# Corner field at a bevelled junction

## Statement and conventions

A p⁺n diode ends at a sidewall that cuts its junction plane. The corner is the line where junction and sidewall meet. In the plane normal to this line, use polar coordinates $(r,\theta)$ with the origin at the corner. The depleted n-type drift layer fills the sector $0<\theta<b$, $0<r<R$, with $0<b<\pi$. The junction is the ray $\theta=0$ and the sidewall is the ray $\theta=b$.

A bevel is called **positive** if the cross-section shrinks from the heavily doped side towards the lightly doped side. The interior angle of the drift layer is then acute, $b<\pi/2$. A **negative** bevel has $b>\pi/2$.

The potential $\phi$ obeys

$$\nabla^2\phi=-\frac{\rho}{\varepsilon},\qquad \phi(r,0)=0,\qquad \frac{\partial\phi}{\partial\theta}(r,b)=0 .$$

Here $\rho=qN>0$ is the uniform donor charge density, $\varepsilon$ is a uniform scalar permittivity and $\mathbf E=-\nabla\phi$. The first boundary condition treats the p⁺ region as an equipotential. The second lets no normal flux through the sidewall. The potential is bounded, and nothing varies along the corner line.

Define

$$\lambda=\frac{\pi}{2b}.$$

The leading field at the corner is then as follows, provided that the amplitude $A$ of the term $r^{\lambda}\sin\lambda\theta$ is nonzero where $b>\pi/4$.

| Interior angle | Leading $\lvert\mathbf E\rvert$ as $r\to0$ | Corner field |
|---|---|---|
| $b<\pi/4$ | $\propto r$ | vanishes |
| $b=\pi/4$ | $\propto r\ln(R/r)$ | vanishes |
| $\pi/4<b<\pi/2$ | $\lambda\lvert A\rvert\,r^{\lambda-1}$ | vanishes |
| $b=\pi/2$ | $\lvert A\rvert$ | finite |
| $\pi/2<b<\pi$ | $\lambda\lvert A\rvert\,r^{\lambda-1}$ | diverges |

Acute positive bevels therefore remove the corner field, and obtuse negative bevels make it diverge. Below $\pi/4$ the space charge sets the power of $r$.

## Derivation by angular modes

The functions $\sin\lambda_n\theta$ with

$$\lambda_n=(2n+1)\lambda,\qquad n=0,1,2,\dots$$

vanish at $\theta=0$ and have zero slope at $\theta=b$, because $\cos\lambda_n b=0$. They form a complete orthogonal set on $0<\theta<b$. Write

$$\phi=\sum_n u_n(r)\sin\lambda_n\theta,\qquad 1=\sum_n c_n\sin\lambda_n\theta .$$

The coefficients of the constant are

$$c_n=\frac2b\int_0^b\sin\lambda_n\theta\,d\theta=\frac{2}{b\lambda_n}=\frac{4}{(2n+1)\pi}.$$

Projecting Poisson's equation on each mode gives

$$u_n''+\frac{u_n'}{r}-\frac{\lambda_n^2}{r^2}u_n=-\frac{\rho c_n}{\varepsilon}.$$

The homogeneous solutions are $r^{\lambda_n}$ and $r^{-\lambda_n}$. Boundedness removes the second. A trial term proportional to $r^2$ supplies the particular solution, so for $\lambda_n\neq2$

$$u_n=A_n r^{\lambda_n}-\frac{\rho c_n}{\varepsilon(4-\lambda_n^2)}\,r^2 .$$

If $\lambda_n=2$, the trial term $r^2\ln(r/R)$ gives $4$ on the left-hand side, and the particular solution becomes

$$-\frac{\rho c_n}{4\varepsilon}\,r^2\ln\frac rR .$$

Within $0<b<\pi$ this happens at $b=\pi/4$ for $n=0$ and at $b=3\pi/4$ for $n=1$.

Away from these two angles the quadratic terms add up to $r^2f(\theta)$. The function $f$ satisfies $f''+4f=-\rho/\varepsilon$, $f(0)=0$ and $f'(b)=0$, hence

$$f(\theta)=\frac{\rho}{4\varepsilon}\left[\frac{\cos 2(\theta-b)}{\cos 2b}-1\right].$$

Now compare powers of $r$.

**Angles above $\pi/4$.** Here $\lambda<2$, so $r^\lambda$ outranks $r^2$, $r^2\ln r$ and every $r^{\lambda_n}$ with $n\ge1$. With $A=A_0$,

$$\phi\simeq A r^\lambda\sin\lambda\theta,\qquad
E_r\simeq-\lambda A r^{\lambda-1}\sin\lambda\theta,\qquad
E_\theta\simeq-\lambda A r^{\lambda-1}\cos\lambda\theta .$$

The squares of sine and cosine add to one, so $\lvert\mathbf E\rvert\simeq\lambda\lvert A\rvert r^{\lambda-1}$ in every direction. The exponent $\lambda-1$ is positive for $b<\pi/2$, zero for $b=\pi/2$ and negative for $b>\pi/2$.

**Angles below $\pi/4$.** Here $\lambda>2$, so $r^2f(\theta)$ leads and the field is proportional to $r$. Its components are $-2rf$ and $-rf'$. For $\theta<b$ the slope $f'$ is positive, and at $\theta=b$ the value $f$ is positive. The linear term is therefore nonzero in every direction.

**Angle $\pi/4$.** The logarithmic term leads:

$$\phi\simeq\frac{\rho}{\pi\varepsilon}\,r^2\ln\frac Rr\,\sin2\theta,\qquad
\lvert\mathbf E\rvert\simeq\frac{2\rho}{\pi\varepsilon}\,r\ln\frac Rr .$$

**The amplitude.** Let $V(\theta)$ be the potential on the arc $r=R$. Setting $u_0(R)$ equal to its projection gives, for $\lambda<2$,

$$A=R^{-\lambda}\left[\frac2b\int_0^bV(\theta)\sin\lambda\theta\,d\theta+\frac{4\rho R^2}{\pi\varepsilon(4-\lambda^2)}\right].$$

If $V\ge0$ on the arc, the integral is nonnegative and the second term is positive. Then $A>0$, and the leading term cannot drop out by cancellation.

## Derivation by conformal map and image charges

Put $z=re^{i\theta}$ and $w=z^\lambda$, with $0\le\arg z\le b$. Since $\lambda b=\pi/2$, the sector becomes a quarter disc. The junction lies on the positive real $w$-axis and the sidewall on the positive imaginary axis. A conformal map preserves Laplace's equation, the zero potential and the zero normal derivative.

Split the potential as $\phi=\phi_\rho+\phi_h$. The part $\phi_\rho$ comes from the charge in $r<R$ with both boundary rays extended to infinity. The part $\phi_h$ is harmonic in the sector and obeys both boundary conditions.

**The harmonic part.** Reflect $\phi_h$ evenly across the imaginary $w$-axis and then oddly across the real axis. By the reflection principle, the result is harmonic in the full disc except possibly at $w=0$. It is bounded there, so the singularity is removable. Hence $\phi_h$ is the imaginary part of a power series in $w$. The two symmetries leave real coefficients $a_k$ with odd $k$:

$$\phi_h=\sum_{k\ \mathrm{odd}}a_k\,\mathrm{Im}\,w^k=\sum_{k\ \mathrm{odd}}a_k\,r^{k\lambda}\sin k\lambda\theta .$$

**The space-charge part.** A unit line charge at $w'$ needs an equal image at $-\bar w'$ and opposite images at $\bar w'$ and $-w'$. Its potential is

$$G=\frac1{2\pi\varepsilon}\ln\left|\frac{(w-\bar w')(w+w')}{(w-w')(w+\bar w')}\right| .$$

Near the charge, $\ln\lvert w-w'\rvert$ differs from $\ln\lvert z-z'\rvert$ by a smooth function, so $G$ has the correct source strength in the original sector. Expanding the logarithms for $r<r'$ gives

$$G=\frac1{2\pi\varepsilon}\sum_{k\ \mathrm{odd}}\frac4k\left(\frac r{r'}\right)^{k\lambda}\sin k\lambda\theta\,\sin k\lambda\theta' .$$

For $r>r'$ the ratio is inverted. Multiply by $\rho\,r'\,dr'\,d\theta'$ and integrate. The angular integral is $1/(k\lambda)$. For $k\lambda\ne2$ the radial integral is

$$\int_0^r\left(\frac{r'}r\right)^{k\lambda}r'dr'+\int_r^R\left(\frac r{r'}\right)^{k\lambda}r'dr'
=\frac{r^{k\lambda}R^{2-k\lambda}}{2-k\lambda}-\frac{2k\lambda\,r^2}{4-k^2\lambda^2}.$$

Therefore

$$\phi_\rho=\frac{2\rho}{\pi\varepsilon\lambda}\sum_{k\ \mathrm{odd}}\frac{\sin k\lambda\theta}{k^2}
\left[\frac{r^{k\lambda}R^{2-k\lambda}}{2-k\lambda}-\frac{2k\lambda\,r^2}{4-k^2\lambda^2}\right].$$

In the limit $k\lambda\to2$ the bracket becomes $r^2\left[\ln(R/r)+1/4\right]$.

**Reading off the corner field.** For $\lambda<2$ the lowest power in $\phi_\rho+\phi_h$ is $r^\lambda$, with amplitude

$$A=a_1+\frac{2\rho R^{2-\lambda}}{\pi\varepsilon\lambda(2-\lambda)} .$$

If $A\ne0$, the leading complex potential is $Aw=Az^\lambda$. The field magnitude is the modulus of its derivative, $\lvert A\lambda z^{\lambda-1}\rvert=\lambda\lvert A\rvert r^{\lambda-1}$. For $\lambda=2$ the $k=1$ logarithm leads. For $\lambda>2$ the $r^2$ terms lead; their $k=1$ coefficient is nonzero, so they do not cancel as a function of angle. These are the rows of the table.

## A positive mesa sidewall in numbers

Take a model of a 4H-SiC mesa diode whose drift layer narrows away from the junction, with $b=$ 60°. Then $\lambda=3/2$ and the leading field falls as $r^{1/2}$. For a negative bevel with $b=$ 120°, $\lambda=3/4$ and the leading field rises as $r^{-1/4}$.

To fix the amplitudes, assume a donor density of 10¹⁶ cm⁻³, a relative permittivity of 10, a planar junction field $E_m$ of 2 × 10⁶ V/cm and a sector radius $R$ of 1000 nm. Assume also that the arc carries the planar potential

$$V(\theta)=E_mR\sin\theta-\frac{\rho R^2}{2\varepsilon}\sin^2\theta .$$

The planar depletion width $\varepsilon E_m/\rho$ exceeds $R$ for these values, so $V\ge0$. Inserting $V$ into the amplitude formula and using $\lambda b=\pi/2$ gives

$$AR^\lambda=\frac{2E_mR\cos b}{b(\lambda^2-1)}+\frac{\rho R^2\sin2b}{b\,\varepsilon(4-\lambda^2)} .$$

The leading term of the field, divided by $E_m$, is then:

| Distance from corner | Positive, 60° | Negative, 120° |
|---|---|---|
| 100 nm | 0.383 | 1.44 |
| 10 nm | 0.121 | 2.56 |

At both distances the leading term lies below the planar field for the positive bevel and above it for the negative one. These values belong to the model with its assumed parameters. The exponents follow from the angle.

The leading term of the field, divided by $E_m$, is plotted against the distance $r$ from the corner for two positive and two negative bevels, with the donor density fixed at 10¹⁶ cm⁻³, the relative permittivity at 10, $E_m$ at 2 × 10⁶ V/cm and $R$ at 1000 nm. On logarithmic axes each curve is a straight line of slope $\lambda-1$: towards the corner the positive bevels fall ever further below the planar field, and the negative ones rise ever further above it. In both groups the line is steeper for the angle farther from a right angle.

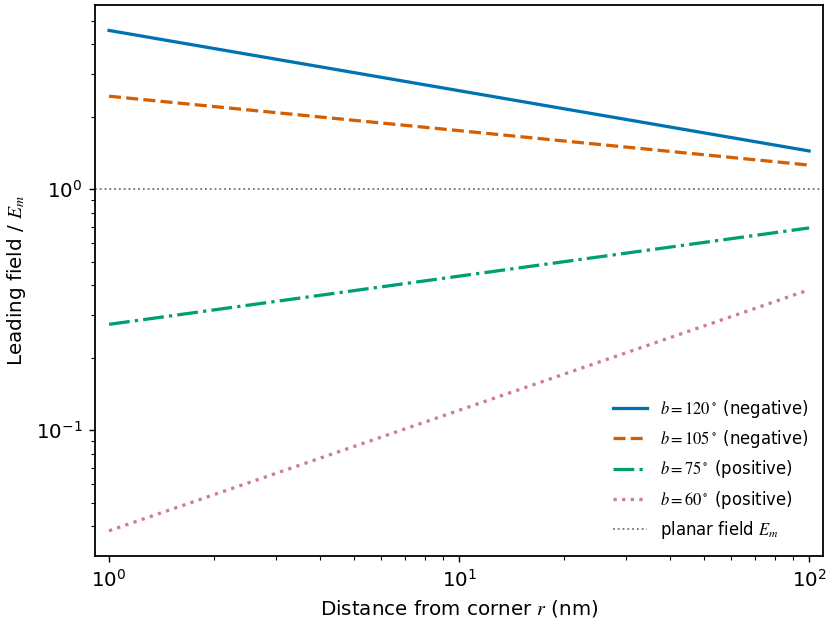

## What each route assumes

Both routes assume a straight-sided corner, an equipotential junction, zero normal flux at the sidewall, uniform scalar permittivity, uniform charge in the sector and a bounded potential. Both need $A\ne0$ for the power $r^{\lambda-1}$ when $b>\pi/4$.

- **Angular modes** use the completeness of the sine functions on $0<\theta<b$. Boundedness enters by removing $r^{-\lambda_n}$. The condition $V\ge0$ on the arc, together with $\rho>0$, is sufficient for $A>0$.
- **Conformal map and images** use the two-dimensional invariance of Laplace's equation, the reflection principle and superposition of line charges. Boundedness enters by making the singularity at $w=0$ removable. Here $A\ne0$ is a separate premise, since $a_1$ is left undetermined.